# Deficiency-one theorem, with adatoms on Si(100)

## Statement and conventions

A mass-action network has complexes $y_i$ (vectors of species coefficients) and reactions $i\to j$ with rate constants $\kappa_{ij}>0$. Put $\psi_i(x)=x^{y_i}=\exp(y_i\cdot\ln x)$, let $Y$ have columns $y_i$, and let

$$\dot x=f(x)=YA\psi(x),\qquad (A\psi)_i=\sum_j(\kappa_{ji}\psi_j-\kappa_{ij}\psi_i).$$

- $S$ is the span of the reaction vectors $y_j-y_i$. A positive class is $(x_0+S)\cap\mathbb R_{>0}^N$ with $x_0>0$.
- A linkage class $\ell$ is a connected component of the reaction graph. It has $n_\ell$ complexes, a reaction span $S_\ell$ of dimension $s_\ell$, and deficiency $\delta_\ell=n_\ell-1-s_\ell$. The network has $\delta=n-L-\dim S$, for $n$ complexes in $L$ linkage classes.
- A terminal strong linkage class $T$ is a strongly connected set of complexes that no reaction leaves.
- A steady state $x$ is nondegenerate if $Df(x)v=0$ with $v\in S$ forces $v=0$.

**Theorem.** Let $\delta_\ell\le1$ for every $\ell$, $\sum_\ell\delta_\ell=\delta$, and let each linkage class have one terminal strong linkage class. If a positive steady state exists, each positive class contains exactly one, and it is nondegenerate. If every linkage class is strongly connected (weak reversibility), a positive steady state exists for all rate constants.

## The surface model

Adatoms X on a uniform model of Si(100) are deposited, desorb, and are lost in pairs:

$$0\xrightarrow{F}X,\qquad X\xrightarrow{k_d}0,\qquad 2X\xrightarrow{k_p}0,\qquad \dot a=F-k_da-2k_pa^2.$$

Here $a$ is the areal density and $k_pa^2$ counts pair events, each removing two adatoms. The complexes $0,X,2X$ form one linkage class with $\delta=3-1-1=1$ and $T=\{0,X\}$. The theorem applies, although the network is not weakly reversible.

## Common ground

Since $\sum_\ell\delta_\ell=\delta$ means $\sum_\ell s_\ell=\dim S$, the sum $S=\bigoplus_\ell S_\ell$ is direct. So $f(x)=0$ splits into $YA\psi=0$ on each linkage class. From here on, $Y,A,\psi$ refer to one class unless stated otherwise.

The kernel of $A$ is spanned by a vector $b$, positive on $T$ and zero elsewhere (stationary vector of a Markov chain with one closed class). Hence $A$ maps onto the vectors of zero sum, which $Y$ maps onto $S_\ell$, and $\dim\ker(YA)=1+\delta_\ell$. Two identities follow from the definition of $A$:

$$\sum_i(A\psi)_i\varphi_i=\sum_{i\to j}\kappa_{ij}\psi_i(\varphi_j-\varphi_i),\tag{1}$$

$$\sum_i(A(bw))_iw_i=-\tfrac12\sum_{i\to j}\kappa_{ij}b_i(w_j-w_i)^2.\tag{2}$$

In (2), $(bw)_i=b_iw_i$, and $\sum_{i\to j}\kappa_{ij}b_i(w_j^2-w_i^2)=0$ was used.

## Route 1: cuts, comparison and continuation

**Cut lemma.** Let $\psi>0$ and let $r_i=b_i/\psi_i$ be nonconstant. Then $\sum_i(A\psi)_i\varphi(r_i)>0$ for every strictly increasing $\varphi$.

*Proof.* Let $\rho_1>\dots>\rho_p$ be the values of $r$, and $U_m=\{i:r_i\ge\rho_m\}$ for $m<p$. Let $J_m=\sum_{i\in U_m}(A\psi)_i$ be the net inflow into $U_m$. The same inflow computed with $b$ vanishes, so

$$\rho_mJ_m=\sum_{\text{in}}\kappa_{ij}(\rho_m\psi_i-b_i)+\sum_{\text{out}}\kappa_{ij}(b_i-\rho_m\psi_i).$$

Terms of the first sum are positive, those of the second nonnegative. Since $U_m\subseteq T$ and every complex has a path to each member of $T$, some reaction enters $U_m$. Thus $J_m>0$. Summation by parts gives $\sum_{m<p}J_m[\varphi(\rho_m)-\varphi(\rho_{m+1})]>0$. ∎

**Comparison.** Let $x,x^*$ be positive steady states and $\mu=\ln(x/x^*)$, so $\psi_i(x)/\psi_i(x^*)=e^{y_i\cdot\mu}$. If both $\psi(x)$ and $\psi(x^*)$ are multiples of $b$, or if $\delta_\ell=0$, this ratio is constant on the class. Otherwise name the states so that $\psi^*=\psi(x^*)$ is not a multiple of $b$. Then $\psi^*,b$ span $\ker(YA)$ and

$$e^{y_i\cdot\mu}=\alpha+\beta r_i,\qquad r_i=b_i/\psi_i^*.$$

But $\sum_i(A\psi^*)_i\,y_i\cdot\mu=\mu\cdot YA\psi^*=0$. The lemma with $\varphi(r)=\pm\ln(\alpha+\beta r)$ excludes $\beta\ne0$. So $y_i\cdot\mu$ is constant on each class, which means $\mu\in S^\perp$. Conversely, $\mu\in S^\perp$ rescales $\psi$ by one factor per class and preserves steadiness. The positive steady states are therefore the $x$ with $\ln(x/x^*)\in S^\perp$.

**One per positive class.** Minimise $G(x)=\sum_kx_k[\ln(x_k/x_k^*)-1]$ over $(x_0+S)\cap\mathbb R_{\ge0}^N$. $G$ grows without bound at infinity, so a minimiser exists. It is positive, because at a point with a zero component the slope of $G$ towards $x_0$ is $-\infty$. Stationarity reads $\ln(x/x^*)\in S^\perp$, and strict convexity allows one such point.

**Nondegeneracy.** Let $Df(x)v=0$, $v\in S$, $\mu_k=v_k/x_k$ and $z_i=y_i\cdot\mu$. Then $YA(\psi z)=0$ on each class.

- If $\delta_\ell=0$, $\psi z$ is a multiple of $\psi$ and $z$ is constant.
- If $\delta_\ell=1$ and $\psi$ is not a multiple of $b$, $z_i=\alpha+\beta r_i$. Then $0=\mu\cdot YA\psi=\beta\sum_i(A\psi)_ir_i$, and the lemma gives $\beta=0$.
- If $\psi$ is a multiple of $b$, $0=\mu\cdot YA(\psi z)$ and (2) make $z$ constant.

So $\mu\in S^\perp$ and $0=\mu\cdot v=\sum_kv_k^2/x_k$, hence $v=0$.

**Existence under weak reversibility.** Treat one class, with unknown $u=\ln x\in S_\ell$. Choose a cycle through each reaction and let $\kappa^0_{ij}$ count the chosen cycles using $i\to j$. Then $u=0$ is steady for $\kappa^0$. Follow $\kappa(s)=(1-s)\kappa^0+s\kappa$ for $0\le s\le1$. The nondegeneracy argument, with $\mu=\dot u\in S_\ell$, makes the derivative in $u$ invertible. By the implicit function theorem the solvable $s$ form an open set.

This set is also closed. If solutions $u$ were unbounded along a sequence, scale $\psi$ to maximum 1. On a subsequence the set $U$ of complexes with $\psi_i\to0$ is nonempty and proper. Steadiness and (1) give $0=\sum_{i\to j}\kappa_{ij}\psi_i(\ln\psi_j-\ln\psi_i)$. Reactions entering $U$ exist and contribute $-\infty$, while all other terms stay bounded above: a contradiction. Hence $s=1$ is solvable. As $S=\bigoplus_\ell S_\ell$, one $\ln x$ realises the solutions of all classes together.

## Route 2: one scalar equation per class

**Reduction.** If $\delta_\ell=0$, $\ker(YA)$ is the line of $b$, which fixes $\psi$ up to a factor. If $\delta_\ell=1$, let $g$ span the zero-sum vectors with $Yg=0$, and let $Aq=g$. Then $b,q$ span $\ker(YA)$. A positive $\psi$ in this kernel is a multiple of some $\psi(x)$ exactly if $\ln\psi$ lies in the range of $Y^{\mathsf T}$ plus the constants, that is, if $\sum_ig_i\ln\psi_i=0$.

Adding multiples of $b$ to $q$ is free.

- If $T$ is the whole class, choose $q$ with entries of both signs.
- If not, the assumed steady state supplies a positive kernel vector. With the sign of $g$ fitted, this allows $q\ge0$, positive off $T$ and zero somewhere on $T$.

In both cases the positive kernel vectors are the positive multiples of $\psi=b+\tau q$, with $\tau$ in an open interval: $(\tau_-,\tau_+)\ni0$ in the first case, $(0,\infty)$ in the second. It remains to solve

$$H(\tau)=\sum_ig_i\ln(b_i+\tau q_i)=0.$$

**Monotonicity.** With $r_i=b_i/\psi_i$, $A\psi=\tau g$ and $\sum_i g_i=0$,

$$H'(\tau)=-\frac{D}{\tau^2},\qquad D=\sum_i(A\psi)_ir_i\qquad(\tau\ne0).$$

Put $\rho_{ij}=r_j/r_i$ on $T$. Since $\sum_{i\to j}\kappa_{ij}b_i\ln\rho_{ij}=0$ there, (1) becomes

$$D=\sum_{i\to j\text{ in }T}\kappa_{ij}b_i(\rho_{ij}-1-\ln\rho_{ij})+\sum_{i\notin T,\,i\to j}\kappa_{ij}\psi_ir_j.\tag{3}$$

All terms are nonnegative. $D=0$ would require $r$ constant on $T$ and no reaction entering $T$, so $\psi$ would be a multiple of $b$, which $\tau\ne0$ excludes. At $\tau=0$, (2) with $w=q/b$ gives $H'(0)<0$. Thus $H'<0$ throughout, and $H$ has at most one zero. Each class fixes its $\psi$ up to a factor, so the steady states are again the $x$ with $\ln(x/x^*)\in S^\perp$.

**Existence under weak reversibility.** For $\delta_\ell=0$, $b>0$ serves. For $\delta_\ell=1$, let $\tau\to\tau_+$. Some $\psi_j$ vanish, with $r_j=\tau_+/(\tau_+-\tau)$, and a reaction enters this set from a complex whose $r_i$ stays finite. By (3), $D\ge c/(\tau_+-\tau)$ near the end with some $c>0$, so $H\to-\infty$. Likewise $H\to+\infty$ at $\tau_-$. A zero exists in each class, and the direct sum combines them into one $x$.

**One per positive class.** On $S^\perp$ consider $\Phi(w)=\sum_k(x_k^*e^{w_k}-x_{0,k}w_k)$. It is strictly convex and tends to infinity with $|w|$, so it has one stationary point. Stationarity says $x^*e^w-x_0\in S$: one steady state in the positive class of $x_0$.

**Nondegeneracy.** If $Df(x)v=0$ with $v\in S$, the change $\dot\psi_i=\psi_i\,y_i\cdot\mu$, $\mu_k=v_k/x_k$, lies in $\ker(YA)$. For $\delta_\ell=1$, scale so that $\psi=b+\tau q$ and write $\dot\psi=\alpha\psi+\gamma q$. Then $0=\sum_ig_i\dot\psi_i/\psi_i=\gamma H'(\tau)$, so $\gamma=0$. For $\delta_\ell=0$, $\dot\psi$ is a multiple of $\psi$ at once. Hence $\mu\in S^\perp$, $\sum_kv_k^2/x_k=0$ and $v=0$.

## Both routes on the surface model

In the order $0,X,2X$: $b=(k_d,F,0)$, $g=(-1,2,-1)$, $q=(2/F,0,1/k_p)$.

- **Route 1.** At the steady state the cuts $\{X\}$ and $\{0,X\}$ have net inflows $2k_pa^2$ and $k_pa^2$, both positive.
- **Route 2.** $H=0$ reads $F^2k_p=(k_d+2\tau/F)\,\tau$. With $\tau=k_pFa$ this is $F=k_da+2k_pa^2$.

The positive root and the derivative there are

$$a=\frac{-k_d+\sqrt{k_d^2+8k_pF}}{4k_p},\qquad \frac{d\dot a}{da}=-\sqrt{k_d^2+8k_pF}.$$

For assumed model parameters $F=$ 10¹³ cm$^{-2}$ s$^{-1}$, $k_d=$ 10 s$^{-1}$ and $k_p=$ 10⁻¹¹ cm$^{2}$ s$^{-1}$, the density is $a=$ 5.00 × 10¹¹ cm$^{-2}$, and small deviations decay at 30.0 s$^{-1}$.

The full steady density is compared with the densities for desorption alone, $F/k_d$, and for pair loss alone, $\sqrt{F/(2k_p)}$, as $F$ varies at fixed $k_d=$ 10 s$^{-1}$ and $k_p=$ 10⁻¹¹ cm$^{2}$ s$^{-1}$. It lies below both, approaching the first at low $F$ and the second at high $F$. The two limits cross at $F=$ 5.00 × 10¹² cm$^{-2}$ s$^{-1}$.

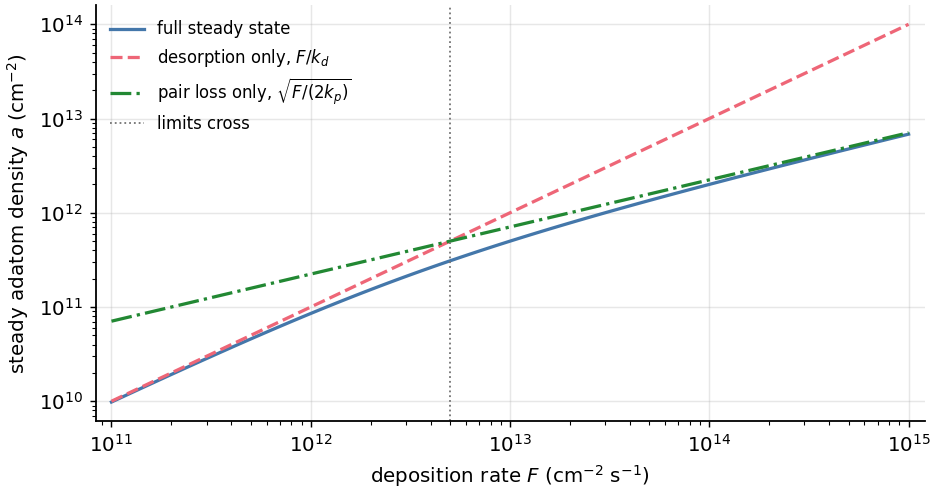

Adding pair deposition $0\to2X$ with event rate $F_2$ makes the network weakly reversible. The steady state then obeys $F+2F_2=k_da+2k_pa^2$.

## What each route assumes

Both routes assume mass action with constant positive $\kappa_{ij}$. They use $\sum_\ell\delta_\ell=\delta$ to separate the classes, $\delta_\ell\le1$ to bound the kernel dimension by two, and the single terminal class to make $b$ unique. The surface model further assumes uniform density and a deposition rate independent of $a$.

| Step | Route 1 | Route 2 |
|---|---|---|
| Uniqueness up to $S^\perp$ | two steady states compared through cuts | monotone scalar function $H$, from $\ln\rho\le\rho-1$ |
| Existence | strong connectivity along a path of rate constants; implicit function theorem | strong connectivity at the given rate constants; intermediate value theorem |
| One per positive class | convex minimisation over $x$ | convex minimisation over $w\in S^\perp$ |